# Filament growth direction in an Ag/amorphous-Si cell: how the reduction length responds to change

## The question

An electrochemical metallisation cell consists of a silver anode, an evaporated amorphous silicon film of thickness $L$ = 100 nm and an inert cathode. The anode injects Ag⁺ ions into the film. Each ion either captures an electron on the way and stays in the film as an Ag atom, or crosses the film and plates onto the cathode. The competition between these two fates sets where the silver accumulates.

The reference cell is at $T$ = 300 K with $V$ = 4 V across the film. We assume an ion mobility $\mu$ = 10⁻⁸ cm²/(V s) and a lifetime against reduction $\tau$ = 1 ms. These are round parameters of a model film, so all numerical results below belong to the model and are not properties of real amorphous silicon.

The following changes are made one at a time. For each, does the fraction of ions reaching the cathode rise or fall, by how much, and does the growth direction change?

1. The voltage is doubled.
2. The thickness is halved, (a) at fixed voltage or (b) at fixed field.
3. The reduction rate $1/\tau$ is doubled.
4. The temperature is raised by 50 K.
5. The injected ion flux is doubled.

## Premises

The coordinate $x$ runs from the anode at $x=0$ to the cathode at $x=L$. The ion charge is $q$, the ion density is $n(x)$, and the particle flux $J(x)$ is positive towards the cathode. The results hold under these premises:

- **Field.** The film is planar and the field $E=V/L$ is uniform, with $V$ the drop across the film itself. This describes the stage of forming before deposited metal or ionic charge distorts the field.
- **Transport.** The ions are dilute and drift at $v=\mu E$, with $\mu$ independent of position and field. Diffusion is omitted at first and restored in a later section.
- **Reduction.** Each ion is reduced at the rate $1/\tau$, independent of position and ion density, and independent of field unless stated otherwise. Reduced atoms neither move nor reoxidise.
- **Boundaries.** The anode supplies a steady flux $J_0$, the ion density has reached its steady state, and every ion that arrives at the cathode is reduced there.
- **Growth.** The filament starts from the cathode side if more than half of the silver plates on the cathode itself, and from the anode side if more than half is deposited in the anode half of the film.

## The reduction length

In the steady state, the flux lost in a slice of film equals the number of ions reduced there per unit area and time. With $J=vn$,

$$\frac{dJ}{dx}=-\frac{n}{\tau}=-\frac{J}{v\tau}.$$

The solution is

$$J(x)=J_0\,e^{-x/\lambda},\qquad \lambda=\mu E\tau .$$

The **reduction length** $\lambda$ is the mean distance an ion would drift before reduction in an unbounded film. The deposition rate per unit volume is

$$R(x)=\frac{n}{\tau}=\frac{J_0}{\lambda}\,e^{-x/\lambda},$$

which is largest at the anode. The fraction of injected ions that reaches the cathode is

$$f=\frac{J(L)}{J_0}=e^{-A},\qquad A=\frac{L}{\lambda}=\frac{L^2}{\mu\tau V}. \tag{1}$$

The attenuation number $A$ is also the transit time $L/v$ divided by the lifetime $\tau$. Integrating $R$ over the film gives $J_0(1-f)$, so the film deposit and the cathode deposit together account for all the injected silver.

## The growth criterion

Silver reduced in the film does not all lie near the anode. The share deposited in the anode half of the film is

$$g=\frac{1}{J_0}\int_0^{L/2}R\,dx=1-e^{-A/2}=1-\sqrt f .$$

By the growth premise, cathode-side growth requires $f>1/2$ and anode-side growth requires $g>1/2$. This gives three ranges:

| Growth | Attenuation number | Cathode fraction |
|---|---|---|
| Cathode-side | $A<\ln 2$ | $f>1/2$ |
| Intermediate: neither condition is met | $\ln 2\le A\le 2\ln 2$ | $1/4\le f\le 1/2$ |
| Anode-side | $A>2\ln 2$ | $f<1/4$ |

In the reference cell the field is 4.00 × 10⁵ V/cm, the drift speed is 40 nm/ms and the transit time is 2.50 ms. Hence $\lambda$ = 40 nm, $A$ = 2.50 and $f$ = 0.0821. The anode half collects 71.3 % of the silver, so the filament starts from the anode side.

## A rule for predicting the response

Let the subscript "ref" mark the reference cell. If a change multiplies $A$ by a factor $r$, equation (1) gives

$$f=f_{\rm ref}^{\,r}. \tag{2}$$

Because $f_{\rm ref}<1$, the fraction rises for $r<1$ and falls for $r>1$. To predict a response, ask what happens to the ratio of transit time to lifetime, then raise $f_{\rm ref}$ to that power. For small changes, differentiation of equation (1) gives

$$d\ln f=A\,\bigl(d\ln V+d\ln\mu+d\ln\tau-2\,d\ln L\bigr). \tag{3}$$

The relative sensitivity of $f$ is therefore proportional to $A$: the deeper a cell lies in the anode-side range, the more strongly its cathode fraction responds.

## Change 1: double the voltage

**Reasoning.** The ions move twice as fast and are exposed to reduction for half as long. Thus $r=1/2$, and $f$ rises to the square root of its reference value.

**Calculation.** The reduction length becomes 80 nm, so $A$ = 1.25 and $f$ = 0.287. This is a gain by a factor of 3.49. The cell leaves the anode-side range and enters the intermediate one.

At fixed $J_0$ the deposit inside the film is also redistributed. The rate at the anode, $J_0/\lambda$, is halved. The old and new profiles cross at $x=2\lambda_{\rm ref}\ln 2$ = 55.5 nm, and beyond that depth the deposition rate rises.

The sign of this response depends on the premise of a field-independent lifetime. Assume instead that the electron supply makes $1/\tau\propto E^m$. At fixed thickness, $A\propto V^{m-1}$, and doubling the voltage gives $r=2^{m-1}$. For $m=1$ the faster drift and the faster reduction cancel, leaving $f$ = 0.0821. For $m=2$ the response reverses, and $f$ falls to 0.00674.

## Change 2: halve the thickness

**Reasoning.** At fixed voltage the path is halved and the speed is doubled. The transit time falls to a quarter, so $r=1/4$ and $f$ rises to its fourth root. At fixed field the path is halved and the speed is unchanged, so $r=1/2$, as in change 1.

**Calculation.** In case (a), at fixed voltage, $\lambda$ = 80 nm in a film of 50 nm. Then $A$ = 0.625 and $f$ = 0.535. More than half of the silver reaches the cathode, and the growth direction reverses.

In case (b), at fixed field, the voltage drops to 2 V and $\lambda$ stays at 40 nm. Then $A$ = 1.25 and $f$ = 0.287, in the intermediate range. A thickness split must therefore specify whether voltage or field is held constant.

The square law also sets the sensitivity to thickness variation. For a film 5 % thicker than the reference at the same voltage, equation (3) predicts a relative drop in $f$ of 25 %. Equation (1) gives 22.6 %.

## Change 3: double the reduction rate

**Reasoning.** The transit time is unchanged and the lifetime is halved. Surviving the trip is now as likely as surviving two reference trips in succession. Thus $r=2$, and $f$ is squared.

**Calculation.** The reduction length shrinks to 20 nm, so $A$ = 5 and $f$ = 0.00674, lower by a factor of 12.2. The anode half now collects 91.8 % of the silver. Halving the mobility has the same effect on $f$ and $R(x)$, because both depend on $\mu$ and $\tau$ through their product.

## Change 4: raise the temperature

Assume that the ion diffusion coefficient $D$ and the reduction rate are both thermally activated, with constant prefactors:

$$D\propto e^{-E_m/k_BT},\qquad \frac1\tau\propto e^{-E_r/k_BT}.$$

Here $k_B$ is Boltzmann's constant. We assume a migration energy $E_m$ = 0.6 eV and compare two assumed reduction energies: (a) $E_r$ = 0.3 eV and (b) $E_r$ = 0.7 eV. Both model films have the reference values of $\mu$ and $\tau$ at 300 K.

**Reasoning.** Heating speeds up both drift and reduction, so the sign depends on which gains more. For dilute ions the Einstein relation gives $\mu=qD/k_BT$. Hence $A\propto T\,e^{(E_m-E_r)/k_BT}$ and

$$\frac{d\ln A}{dT}=\frac1T\left(1-\frac{E_m-E_r}{k_BT}\right).$$

The cathode fraction rises with temperature when $E_m-E_r>k_BT$ and falls when $E_m-E_r<k_BT$. With $k_BT$ = 0.0259 eV, it should rise in case (a) and fall in case (b). Extending the initial slope of $\ln A$ over 50 K gives the estimates $r$ ≈ 0.17 and $r$ ≈ 2.3, respectively.

**Calculation.** For the finite step,

$$r=\frac{T}{T_{\rm ref}}\exp\left[\frac{E_m-E_r}{k_B}\left(\frac1T-\frac1{T_{\rm ref}}\right)\right]. \tag{4}$$

At 350 K the mobility has grown by a factor of 23.6.

In case (a) the reduction rate has grown by a smaller factor, 5.25. Then $r$ = 0.222 and $f$ = 0.574, so growth switches to the cathode side.

In case (b) the reduction rate has grown by a factor of 47.9 and outpaces the mobility. Then $r$ = 2.03 and $f$ = 0.00629, so growth stays on the anode side. In both cases the slope estimate has the right sign and overstates the change in $A$.

## Change 5: double the injected flux

**Reasoning.** The transport equation is linear in $n$, and $J_0$ does not appear in $A$. Thus $r=1$. Silver accumulates twice as fast everywhere, while its distribution is unchanged.

**Calculation.** The fraction remains 0.0821, provided the added ions leave the field uniform. The number of ions in transit per unit area is

$$\int_0^L n\,dx=J_0\tau(1-f).$$

If their charge is uncompensated, Gauss's law gives the relative field difference across the film, to first order in $J_0$, as

$$\frac{\Delta E}{E}=\frac{qJ_0\tau(1-f)}{\varepsilon_r\varepsilon_0E},$$

where $\varepsilon_0$ is the vacuum permittivity. With an assumed relative permittivity $\varepsilon_r$ = 12 and an assumed ionic current density $qJ_0$ = 10⁻⁵ A/cm², this is 2.16 %, rising to 4.32 % after doubling. The uniform-field premise requires $qJ_0$ to be small compared with 4.63 × 10⁻⁴ A/cm², the value at which this expression reaches one.

## Does diffusion alter the answers?

With diffusion, the flux is $J=vn-D\,dn/dx$. Define $\xi=x/L$ and the Péclet number $P=vL/D=qV/k_BT$. With primes denoting derivatives with respect to $\xi$, the steady balance becomes

$$\frac{n''}{P}-n'-An=0 .$$

Its solutions are $e^{\kappa_\pm\xi}$, where $\kappa_\pm=P(1\pm s)/2$ and $s=\sqrt{1+4(A/P)}$. An absorbing cathode requires $n=0$ at $\xi=1$, which selects

$$n\propto e^{\kappa_-\xi}-e^{\kappa_-+\kappa_+(\xi-1)} .$$

Evaluating $J=v(n-n'/P)$ at both electrodes and taking the ratio gives the cathode fraction with diffusion:

$$f_D=\frac{2s\,e^{-2A/(1+s)}}{1+s+(s-1)e^{-Ps}} . \tag{5}$$

For large $P$ at fixed $A$, this expands to $f_D\approx f\,[1+A(A+1)/P]$, so the leading correction raises the cathode fraction. The reference cell has $P$ = 155. The expansion predicts a relative increase of 5.7 %, and equation (5) gives 5.6 %.

## The responses compared

The last column classifies each case by the drift result $f$.

| Case | $r$ | $A$ | $f$ | $f_D$ | Growth |
|---|---|---|---|---|---|
| Reference | 1 | 2.50 | 0.0821 | 0.0867 | Anode-side |
| 1. Voltage doubled | 1/2 | 1.25 | 0.287 | 0.289 | Intermediate |
| 2a. Thickness halved, fixed voltage | 1/4 | 0.625 | 0.535 | 0.539 | Cathode-side |
| 2b. Thickness halved, fixed field | 1/2 | 1.25 | 0.287 | 0.297 | Intermediate |
| 3. Reduction rate doubled | 2 | 5 | 0.00674 | 0.00808 | Anode-side |
| 4a. Heated, $E_r$ = 0.3 eV | 0.222 | 0.556 | 0.574 | 0.577 | Cathode-side |
| 4b. Heated, $E_r$ = 0.7 eV | 2.03 | 5.07 | 0.00629 | 0.00780 | Anode-side |
| 5. Flux doubled | 1 | 2.50 | 0.0821 | 0.0867 | Anode-side |

Diffusion reverses the sign of none of these responses and moves no case across $f=1/2$. Its largest relative effect, 24 %, occurs in case 4b, where $f$ is smallest.

Setting $A=\ln 2$ in equation (1) gives the boundary of cathode-side growth in the drift model:

$$\frac{\mu\tau V}{L^2}=\frac{1}{\ln 2}.$$

The reference cell reaches this boundary through any one of four changes: raising the voltage to 14.4 V, thinning the film to 52.7 nm at fixed voltage, multiplying $\mu\tau$ by 3.61, or, by equation (4) with the activation energies of case 4a, heating to 342 K.

The cathode fraction climbs with voltage along the same S-shaped curve for each film in the figure, shifted along the logarithmic axis by the factor $r$. The curves are the drift result (1), with a field-independent lifetime, for the reference film ($L$ = 100 nm, $T$ = 300 K) and for that film with its thickness halved, its reduction rate doubled, or its temperature raised to 350 K as in case 4a. At 4 V the thinner and the heated films already lie above $f=1/2$, whereas the reference film reaches this line only at 14.4 V and the film with faster reduction at 28.9 V.

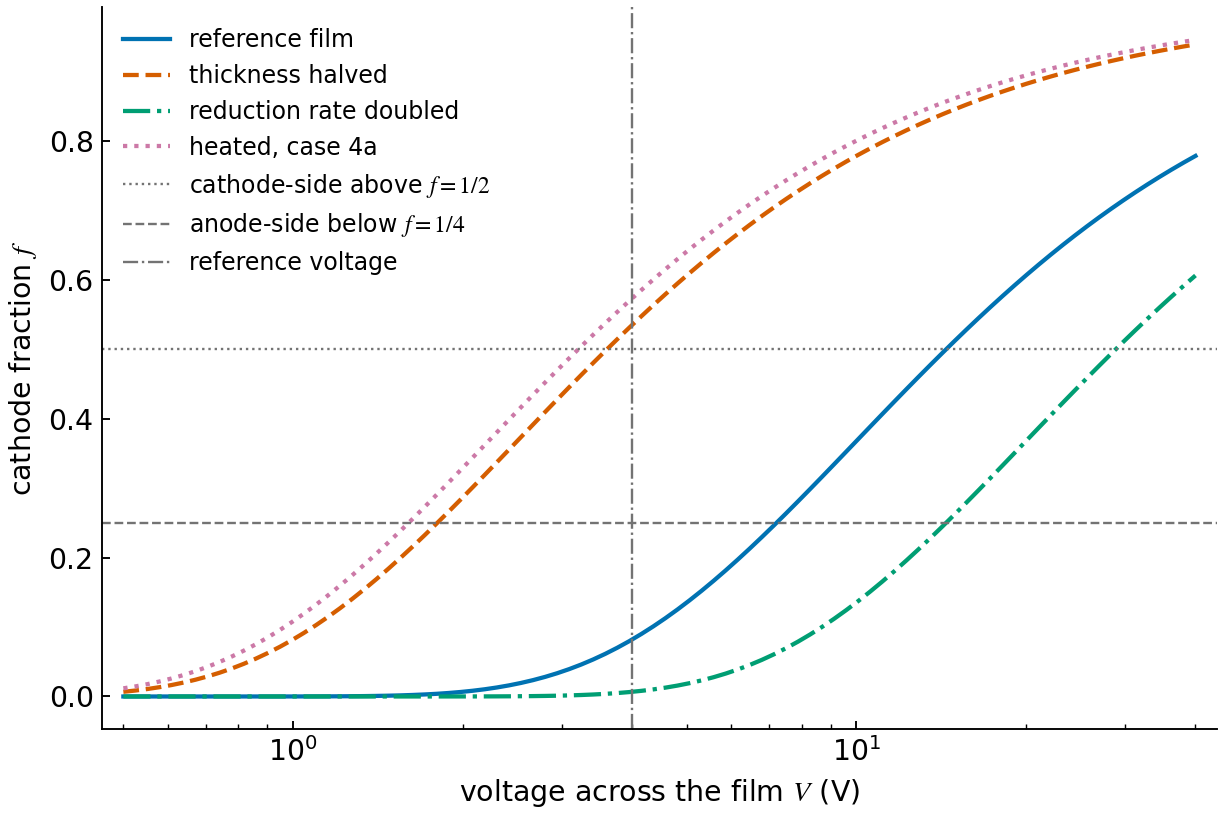

